An electron in a polar crystal pulls the surrounding ions out of place, and the dent it makes can hold it. Physicists look for such self-trapped electrons in a computer by simulating a box of crystal that repeats endlessly in all directions. In some boxes the trapped electron is there; in others it vanishes. The crystal can be the same in both.

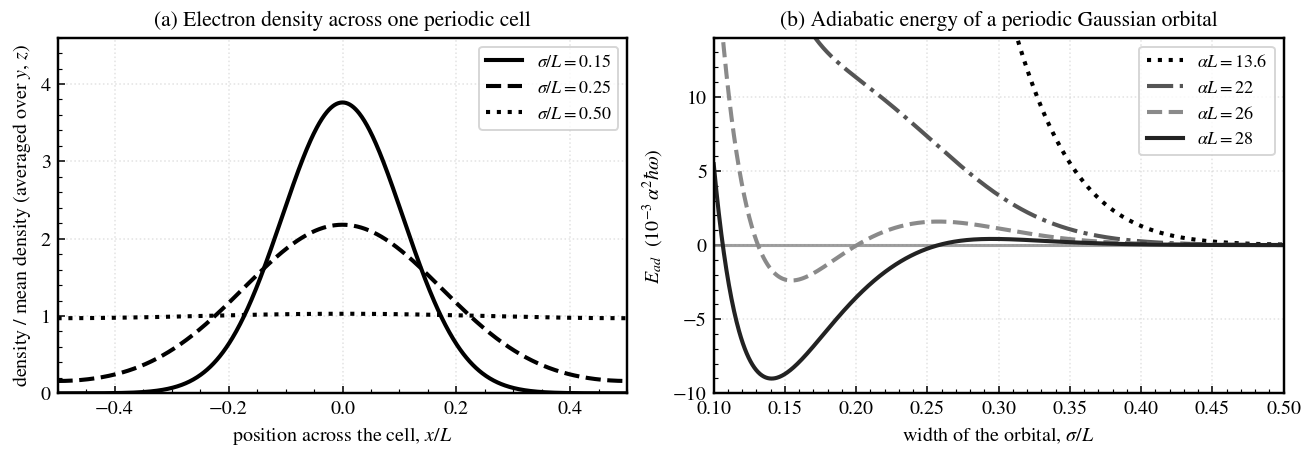

The right panel shows the energy of a model electron, given a simple bell shape, as its cloud is made wider. Zero is an electron spread evenly through an undented crystal. Each curve belongs to one value of $\alpha L$: the strength $\alpha$ of the electron's pull on the ions times the box side $L$, in the model's natural unit of length. A valley means that the electron can trap itself.

Two effects compete. Squeezing the cloud to a width $\sigma$ costs energy of motion, which grows as $1/\sigma^2$. The dent repays energy, but only as $1/\sigma$. In an endless crystal, repayment therefore always wins for a wide enough cloud, however weak the pull, and the best width is $\sigma = 3.76/\alpha$.

Does that width fit into the box? For $\alpha L = 28$ it takes up $3.76/28 \approx 0.13$ of the side. Find the bottom of the solid curve: it lies just to the right of that. For $\alpha L = 22$ the same sum gives 0.17. In the left panel, the solid cloud is nearly that wide and has all but died away at the walls. So the electron would fit, yet the dash-dotted curve on the right has no valley. What is missing is part of the repayment. In a repeating box only the unevenness of the charge dents the crystal; the average earns nothing. The smaller the box, the larger that average, and the more a compact cloud loses. A wide cloud had less repayment to lose, so spreading out shrinks the loss. In a small box this tips the balance: the curve runs downhill until the electron is spread out.

A box that is large enough brings a surprise of its own. Follow the solid curve from its valley to the right and it climbs over a low hill before settling to zero. The spread-out electron is stable too, although it has the higher energy. A search that only goes downhill will find the trapped electron or miss it, depending on which side of the crest it starts. Compare the dashed grey curve: in the smaller box, the hill guarding the spread-out state is about four times as high. As the box grows the guard weakens, and near $\alpha L = 31$ it is gone.

So a missing valley can be the mark of a small box. Nor does it mean that the electron leaves the ions undisturbed. These curves allow only a dent that stays put while the electron moves about within its cloud. A dent that travels with the electron lowers the energy in every one of these boxes, even where the electron is spread perfectly evenly.